## The pair potential as a conjugate field: coupling-constant integration and a two-site model

### Premises and conventions

Consider identical classical particles in a finite volume, in equilibrium at temperature $T$ and chemical potential $\mu$, with $\beta=1/k_BT$. They move in an external potential $V(\mathbf r)$ and interact through a symmetric pair potential $\phi(\mathbf r,\mathbf r')=\phi(\mathbf r',\mathbf r)$. Write $u(\mathbf r)=\mu-V(\mathbf r)$ and define

$$
\hat\rho(\mathbf r)=\sum_k\delta(\mathbf r-\mathbf r_k),\qquad
\hat\rho^{(2)}(\mathbf r,\mathbf r')=\sum_{k\ne l}\delta(\mathbf r-\mathbf r_k)\,\delta(\mathbf r'-\mathbf r_l).
$$

Their averages are the density $\rho$ and the pair density $\rho^{(2)}$. The second sum runs over ordered pairs, so the interaction energy is $\tfrac12\iint\phi\,\hat\rho^{(2)}$. Integrals written without arguments extend over all positions. The grand potential is

$$
\Omega[u,\phi]=-k_BT\ln\mathrm{Tr}\,\exp\left[-\beta\left(\tfrac12\iint\phi\,\hat\rho^{(2)}-\int u\,\hat\rho\right)\right],\tag{1}
$$

where $\mathrm{Tr}=\sum_N(N!\,\Lambda^{3N})^{-1}\int d\mathbf r_1\cdots d\mathbf r_N$ and $\Lambda$ is the thermal wavelength.

We assume that the trace converges and may be differentiated term by term. We also assume that, for each pair potential considered, some field $u$ produces the prescribed density, and that this field varies differentiably along the paths used below.

### The conjugate field

The first variation of Eq. (1) is

$$
\delta\Omega=-\int\rho\,\delta u+\tfrac12\iint\rho^{(2)}\,\delta\phi .\tag{2}
$$

The intrinsic free energy is the Legendre transform $F[\rho;\phi]=\Omega[u,\phi]+\int u\rho$, evaluated at the field $u$ that produces $\rho$. In its variation the terms in $\delta u$ cancel, leaving $\delta F=\int u\,\delta\rho+\tfrac12\iint\rho^{(2)}\delta\phi$. With the functional derivative defined as the symmetric kernel in an integral over all $\mathbf r$ and $\mathbf r'$, this gives

$$
\left.\frac{\delta F}{\delta\phi(\mathbf r,\mathbf r')}\right|_{\rho}=\frac12\,\rho^{(2)}(\mathbf r,\mathbf r').\tag{3}
$$

The pair potential is thus conjugate to half the pair density.

The second derivative of $\Omega$ along a direction $\eta(\mathbf r)$ in the space of fields is $-\beta\,\mathrm{Var}\int\eta\hat\rho\le0$, where Var denotes the variance in the ensemble. Hence $\Omega+\int u\rho$ is concave in $u$, and its stationary point is a maximum:

$$
F[\rho;\phi]=\max_u\left(\Omega[u,\phi]+\int u\rho\right).\tag{4}
$$

Raising $\phi$ cannot increase any Boltzmann weight in Eq. (1), so it cannot lower $\Omega$ at any $u$. By Eq. (4),

$$
\phi\le\phi'\ \text{everywhere}\quad\Longrightarrow\quad F[\rho;\phi]\le F[\rho;\phi'].\tag{5}
$$

### Integration along a path

Join a reference potential to the potential of interest by $\phi_\lambda=\phi_{\rm ref}+\lambda w$, with $0\le\lambda\le1$. The reference may contain an infinite hard core, but $w$ must be finite. At each $\lambda$ choose the external potential $V_\lambda=\mu-u_\lambda$ so that the density remains $\rho$. Write $F(\lambda)=F[\rho;\phi_\lambda]$ and $\hat W=\tfrac12\iint w\,\hat\rho^{(2)}$. Equation (3) gives $F'(\lambda)=\langle\hat W\rangle_\lambda$, and integration gives

$$
F[\rho]=F_{\rm ref}[\rho]+\frac12\int_0^1d\lambda\iint d\mathbf r\,d\mathbf r'\,\rho^{(2)}(\mathbf r,\mathbf r';\phi_\lambda)\,w(\mathbf r,\mathbf r').\tag{6}
$$

The curvature of $F(\lambda)$ involves the change in $u_\lambda$. The derivative of the energy in the exponent of Eq. (1) along the path is

$$
\hat X=\hat W-\int\frac{\partial u_\lambda}{\partial\lambda}\,\hat\rho .
$$

Any observable $\hat A$ that does not itself depend on $\lambda$ therefore obeys $d\langle\hat A\rangle/d\lambda=-\beta\,\mathrm{Cov}(\hat A,\hat X)$, with Cov the covariance. Holding the density fixed means that $\mathrm{Cov}(\hat\rho(\mathbf r),\hat X)=0$ at every point. Since $\hat W-\hat X$ is linear in $\hat\rho$, it follows that $\mathrm{Cov}(\hat W,\hat X)=\mathrm{Var}\,\hat X$, and

$$
F''(\lambda)=-\beta\,\mathrm{Var}_\lambda\hat X\le0 .\tag{7}
$$

The two parts of $\hat W$, namely $\hat X$ and $\hat W-\hat X$, are uncorrelated, so $\mathrm{Var}\,\hat X\le\mathrm{Var}\,\hat W$. Adjusting the external potential removes the part of the fluctuation of $\hat W$ that is linearly correlated with the density.

By Eq. (7), the slope $\langle\hat W\rangle_\lambda$ does not increase along the path. Its integral $\Delta F=F(1)-F(0)$ lies between its end values:

$$
\langle\hat W\rangle_1\le\Delta F\le\langle\hat W\rangle_0=\frac12\iint\rho^{(2)}_{\rm ref}\,w .\tag{8}
$$

The right-hand inequality is the Gibbs–Bogoliubov bound at fixed density. Taylor's theorem with integral remainder gives its excess:

$$
\langle\hat W\rangle_0-\Delta F=\beta\int_0^1(1-\lambda)\,\mathrm{Var}_\lambda\hat X\,d\lambda .\tag{9}
$$

### The hard-sphere bound

Let the reference be hard spheres of diameter $d$, and let $\phi$ be a potential that is finite at nonzero separation. Inside the core the difference between the two potentials is infinite and cannot serve as $w$, so the bound takes two steps. First set $w=\phi$ outside the core and $w=0$ inside, and apply Eq. (8). Then note that hard core plus tail is nowhere smaller than $\phi$, and apply Eq. (5). The result is

$$
F[\rho;\phi]\le F_{\rm HS}[\rho;d]+\frac12\iint_{|\mathbf r-\mathbf r'|\ge d}\rho^{(2)}_{\rm HS}\,\phi .\tag{10}
$$

For a uniform bulk liquid of $N$ particles with a central potential, $\rho^{(2)}_{\rm HS}=\rho^2g_{\rm HS}(r;d)$ defines the radial distribution function, and Eq. (10) becomes

$$
\frac FN\le\frac{F_{\rm HS}(d)}N+2\pi\rho\int_d^\infty g_{\rm HS}(r;d)\,\phi(r)\,r^2\,dr .
$$

The left side does not depend on $d$. The best bound is therefore the minimum of the right side over the diameters at which hard spheres can attain the density $\rho$.

### Two sites with a hard core

Take two adsorption sites a distance $a$ apart on a model semiconductor surface. A process gas acts as the reservoir that fixes $T$ and $\mu$. Each site holds at most one atom, as it would for hard spheres with $d<a$, so the occupation numbers are $n_1,n_2\in\{0,1\}$. An atom on site $i$ has energy $V_i$, which includes the free energy of its motion within the site. Two adsorbed atoms have the additional energy $\lambda w$, where $w$ is now a single number.

One such site would hold no pair. Two sites have four states and hence three independent probabilities. Prescribing the two densities $\rho_i=\langle n_i\rangle$ leaves one probability free to respond to the interaction, which makes this the smallest lattice gas with single occupancy in which Eq. (6) has a varying integrand.

Equations (2)–(9) follow from the exponential form of the weights, so they hold with integrals replaced by sums over sites and the trace by a sum over occupations. The pair density has the elements

$$
\rho^{(2)}_{12}=\rho^{(2)}_{21}=\langle n_1n_2\rangle\equiv P,\qquad \rho^{(2)}_{11}=\rho^{(2)}_{22}=0 .
$$

With $w_{12}=w_{21}=w$, the two ordered pairs cancel the factor $\tfrac12$:

$$
\langle\hat W\rangle=\tfrac12\left(\rho^{(2)}_{12}w_{12}+\rho^{(2)}_{21}w_{21}\right)=wP .
$$

The general theory thus predicts $F'(\lambda)=wP$. To check this, we find $F$ directly from the partition function.

Introduce the abbreviations

$$
x=\beta\lambda w,\qquad f=e^{-x}-1,\qquad z_i=e^{\beta(\mu-V_i)},\qquad s=\rho_1+\rho_2,\qquad q=\rho_1\rho_2 ,
$$

and take $\rho_1,\rho_2>0$ with $s<1$. The grand partition function is

$$
\Xi=e^{-\beta\Omega}=1+z_1+z_2+e^{-x}z_1z_2 .
$$

Each state probability $p_{n_1n_2}$ can be written either as a Boltzmann weight or in terms of $\rho_1$, $\rho_2$ and $P$:

| State | Boltzmann form | In terms of densities |
|---|---|---|
| $p_{00}$ | $1/\Xi$ | $1-s+P$ |
| $p_{10}$ | $z_1/\Xi$ | $\rho_1-P$ |
| $p_{01}$ | $z_2/\Xi$ | $\rho_2-P$ |
| $p_{11}$ | $e^{-x}z_1z_2/\Xi$ | $P$ |

**Pair density.** The external potentials drop out of the ratio $p_{11}p_{00}/(p_{10}p_{01})=e^{-x}$, so

$$
P\,(1-s+P)=e^{-x}(\rho_1-P)(\rho_2-P).\tag{11}
$$

The left side minus the right side is $G(P)=-fP^2+(1+fs)P-(1+f)q$. All four probabilities are positive for $0<P<\min(\rho_1,\rho_2)$. Across this interval the left side of Eq. (11) rises from zero and the right side falls to zero, so there is one root, at which $G'(P)>0$. This condition fixes the sign of the square root:

$$
P=\frac{2(1+f)\,q}{1+fs+\sqrt{(1+fs)^2-4f(1+f)\,q}} .\tag{12}
$$

At $\lambda=0$ we have $f=0$ and $P=q$, so the reference sites are independent.

**External potentials.** The table gives $z_1=p_{10}/p_{00}$ and $z_2=p_{01}/p_{00}$, that is,

$$
z_i=\frac{\rho_i-P}{1-s+P},\qquad
V_i(\lambda)-V_i(0)=-k_BT\ln\frac{(\rho_i-P)(1-\rho_i)}{(1-s+P)\,\rho_i}.\tag{13}
$$

The potential whose existence was assumed in the general argument is here explicit, unique and differentiable at every finite coupling.

**Free energy.** The Legendre transform is $\beta F=-\ln\Xi+\rho_1\ln z_1+\rho_2\ln z_2$. Inserting $\Xi=1/p_{00}$ and Eq. (13) gives

$$
\beta F=(1-s)\ln(1-s+P)+\rho_1\ln(\rho_1-P)+\rho_2\ln(\rho_2-P).\tag{14}
$$

Equations (12) and (14) are the density functional of the model in closed form. At $P=q$ they reduce to the hard-core reference,

$$
\beta F_{\rm ref}=\sum_{i=1}^2\left[\rho_i\ln\rho_i+(1-\rho_i)\ln(1-\rho_i)\right].
$$

### Comparison with the general statement

**The conjugate relation.** At fixed densities, use $P$ as the parameter along the path and define

$$
S=\frac1{p_{00}}+\frac1{p_{10}}+\frac1{p_{01}}+\frac1{p_{11}}>0 .
$$

Differentiating the logarithm of Eq. (11) gives $dx/dP=-S$. Differentiating Eq. (14), with $1-s=p_{00}-P$, $\rho_1=p_{10}+P$ and $\rho_2=p_{01}+P$, gives

$$
\frac{d(\beta F)}{dP}=\frac{1-s}{p_{00}}-\frac{\rho_1}{p_{10}}-\frac{\rho_2}{p_{01}}
=-1-P\left(\frac1{p_{00}}+\frac1{p_{10}}+\frac1{p_{01}}\right)=-PS .
$$

The ratio of the two derivatives is $d(\beta F)/dx=P$. Hence

$$
F'(\lambda)=wP,\qquad \Delta F=w\int_0^1P\,d\lambda ,\tag{15}
$$

which are Eqs. (3) and (6) for two sites, including the factor $\tfrac12$.

**The curvature.** Since $dP/dx=-1/S$, a second differentiation gives

$$
F''(\lambda)=-\frac{\beta w^2}{S},\tag{16}
$$

which is negative for attraction and for repulsion. To compare this with Eq. (7), we need $\hat X$. From Eq. (13), $du_i/d\lambda=wc_i$, with

$$
c_1=\frac1S\left(\frac1{p_{00}}+\frac1{p_{10}}\right),\qquad
c_2=\frac1S\left(\frac1{p_{00}}+\frac1{p_{01}}\right).
$$

Both coefficients lie between 0 and 1. As a repulsion is switched on, each site energy must therefore be lowered, by less than the added pair energy.

The fluctuating quantity is $\hat X=w(n_1n_2-c_1n_1-c_2n_2)$, and its mean is $-w/(Sp_{00})$. Evaluating it in the four states gives

$$
\hat X-\langle\hat X\rangle=\frac{(-1)^{n_1+n_2}\,w}{S\,p_{n_1n_2}} .
$$

In the covariance with $n_1$, the states $10$ and $11$ contribute $-w/S$ and $+w/S$, which cancel. The covariance with $n_2$ vanishes in the same way. The variance is $(w^2/S^2)\sum1/p_{n_1n_2}=w^2/S$, so Eq. (16) agrees with Eq. (7).

In the reference state the probabilities factorise, and $1/S=\rho_1(1-\rho_1)\rho_2(1-\rho_2)$. The expansion of the free energy begins

$$
\Delta F=qw-\tfrac12\beta w^2\rho_1(1-\rho_1)\rho_2(1-\rho_2)+O(w^3).\tag{17}
$$

Its first term is the upper bound of Eq. (8), which here reads $wP(\lambda=1)\le\Delta F\le qw$.

**The path without adjustment.** Suppose the site energies are left at their reference values, so that $z_i=\rho_i/(1-\rho_i)$. Then $\Xi=(1+z_1)(1+z_2)(1+fq)$. The pair probability becomes $(1+f)q/(1+fq)$, and the mean occupations drift to $(\rho_i+fq)/(1+fq)$. By Eq. (2), integrating the pair energy along this path gives the change in the grand potential:

$$
\Delta\Omega=w\int_0^1\frac{(1+f)\,q}{1+fq}\,d\lambda=-k_BT\ln\left[1+\left(e^{-\beta w}-1\right)q\right].\tag{18}
$$

The reference field attains the maximum in Eq. (4) at $\lambda=0$ and is a trial field at $\lambda=1$. Consequently $\Delta\Omega\le\Delta F$: omitting the adjustment of $V$ turns the coupling-constant integral into a lower bound.

### Numerical values

Take $T$ = 600 K, $\rho_1$ = 0.3 and $\rho_2$ = 0.5, with an assumed repulsion $w$ = 80 meV. The results below are those of the model with this assumed parameter. The thermal energy is $k_BT$ = 51.7 meV, so $\beta w$ = 1.55. Equations (12)–(14) give the following path, with energies in meV.

| $\lambda$ | $P$ | $V_1(\lambda)-V_1(0)$ | $V_2(\lambda)-V_2(0)$ | $F(\lambda)-F(0)$ | Tangent $\lambda qw$ |
|---|---|---|---|---|---|
| 0 | 0.1500 | 0 | 0 | 0 | 0 |
| 1/4 | 0.1298 | -9.6 | -6.0 | 2.80 | 3.00 |
| 1/2 | 0.1101 | -18.4 | -11.8 | 5.20 | 6.00 |
| 3/4 | 0.0915 | -26.5 | -17.4 | 7.21 | 9.00 |
| 1 | 0.0744 | -33.7 | -22.7 | 8.87 | 12.00 |

The repulsion reduces the probability of double occupation, while the deeper site energies keep both mean occupations fixed. The free energy falls increasingly far below its tangent.

The closed form (14) gives $\Delta F$ = 8.8663 meV. Numerical quadrature of the pair density in Eq. (15) gives 8.8663 meV. The bounds of Eq. (8) are 5.96 meV and 12 meV. The upper bound exceeds $\Delta F$ by 3.13 meV, and quadrature of the variance in Eq. (9) gives the same 3.13 meV.

At $\lambda=0$ the variance of $\hat X$ is 0.0525 $w^2$, whereas that of $\hat W$ is $q(1-q)w^2$ = 0.1275 $w^2$. With the former, the two terms of Eq. (17) add up to 8.75 meV. This lies below $\Delta F$, so the upper-bound property of the first-order term does not carry over to the second-order truncation.

Without adjustment of the site energies, the occupations at $\lambda=1$ drift to 0.206 and 0.433. Equation (18) then gives $\Delta\Omega$ = 6.50 meV, which is 27 percent below $\Delta F$.

### Choosing the hard-core diameter

On two sites the minimisation over $d$ in Eq. (10) is a choice between two references. For $d<a$, both sites may be occupied together, the interaction counts as the tail, and the bound is $\Delta F\le qw$.

For $d>a$, the cores exclude double occupation and no tail remains. This reference has three states, and it can attain the prescribed densities because $s<1$. Its free energy is Eq. (14) at $P=0$. Measured from $F_{\rm ref}$ of the independent sites, it is

$$
\Delta_\infty=k_BT\left[(1-s)\ln(1-s)-(1-\rho_1)\ln(1-\rho_1)-(1-\rho_2)\ln(1-\rho_2)\right].\tag{19}
$$

Equation (10) asserts that $\Delta F\le\Delta_\infty$. The closed form confirms this, because $P\to0$ as $x\to\infty$ and therefore

$$
\Delta_\infty-\Delta F=k_BT\int_{\beta w}^\infty P\,dx>0 .
$$

The optimised hard-sphere bound is

$$
\Delta F\le\min\left(qw,\ \Delta_\infty\right),\tag{20}
$$

and the better reference changes from the small core to the large one at $w^*=\Delta_\infty/q$.

At the temperature and densities above, $\Delta_\infty$ = 14.2 meV and $w^*$ = 94.6 meV, or 1.83 $k_BT$. The next table compares the two bounds with $\Delta F$ at $w^*$ and at four assumed repulsions, with all entries in meV.

| $w$ | $\Delta F$ | Small core, $qw$ | Large core, $\Delta_\infty$ | Excess of the better bound |
|---|---|---|---|---|
| 20 | 2.80 | 3.00 | 14.19 | 0.20 |
| 80 | 8.87 | 12.00 | 14.19 | 3.13 |
| $w^*$ = 94.6 | 9.87 | 14.19 | 14.19 | 4.32 |
| 200 | 13.43 | 30.00 | 14.19 | 0.75 |
| 400 | 14.17 | 60.00 | 14.19 | 0.02 |

The conjugate relation determines how the excess varies with the repulsion, since $d\Delta F/dw=P$, evaluated at full coupling. For $0<w<w^*$ the excess $qw-\Delta F$ has slope $q-P>0$. For $w>w^*$ the excess $\Delta_\infty-\Delta F$ has slope $-P<0$. The excess of the optimised bound thus vanishes as $w\to0$ and as $w\to\infty$, and it is largest at $w^*$. At these densities, the bound (20) lies within 0.0835 $k_BT$ of the free energy of the model for every repulsive $w$.

The exact free energy bends smoothly from the small-core line $qw$ to the large-core plateau $\Delta_\infty$, while the bound (20) has a corner at $\beta w^*$ = 1.83, where its excess peaks. The figure shows $\Delta F$, the bound and their difference in units of $k_BT$ against $\beta w$, with the densities held at $\rho_1$ = 0.3 and $\rho_2$ = 0.5.

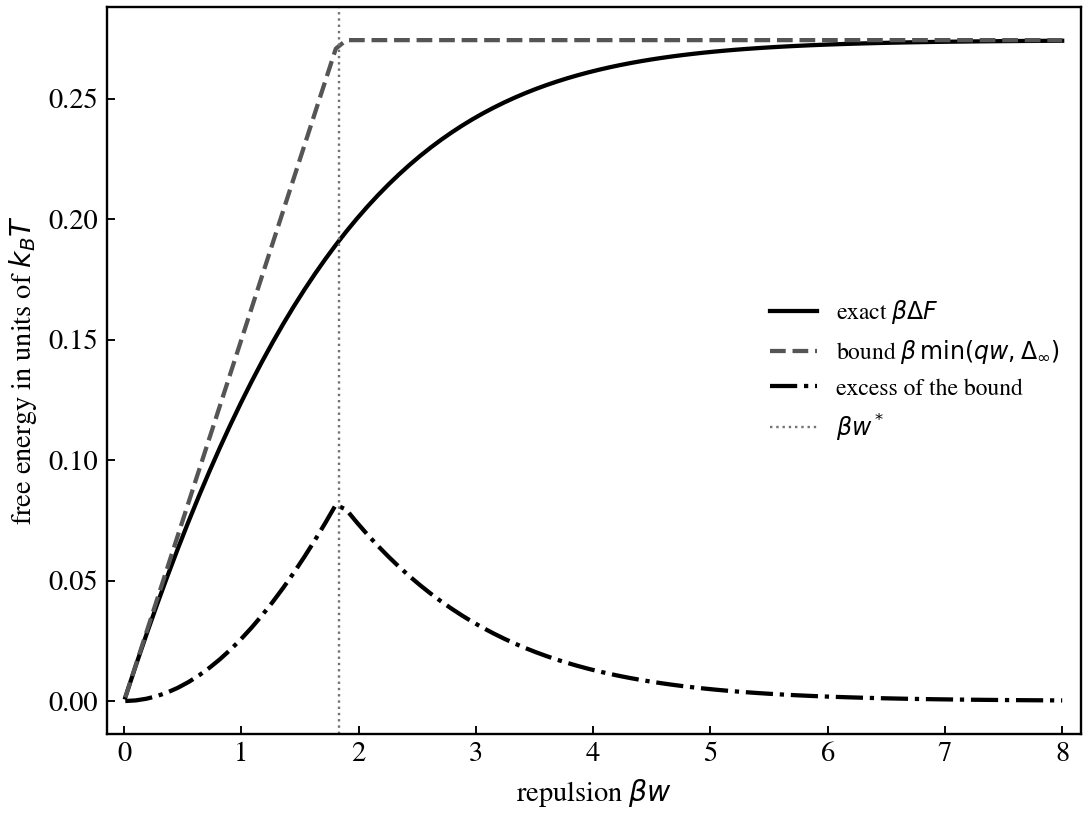

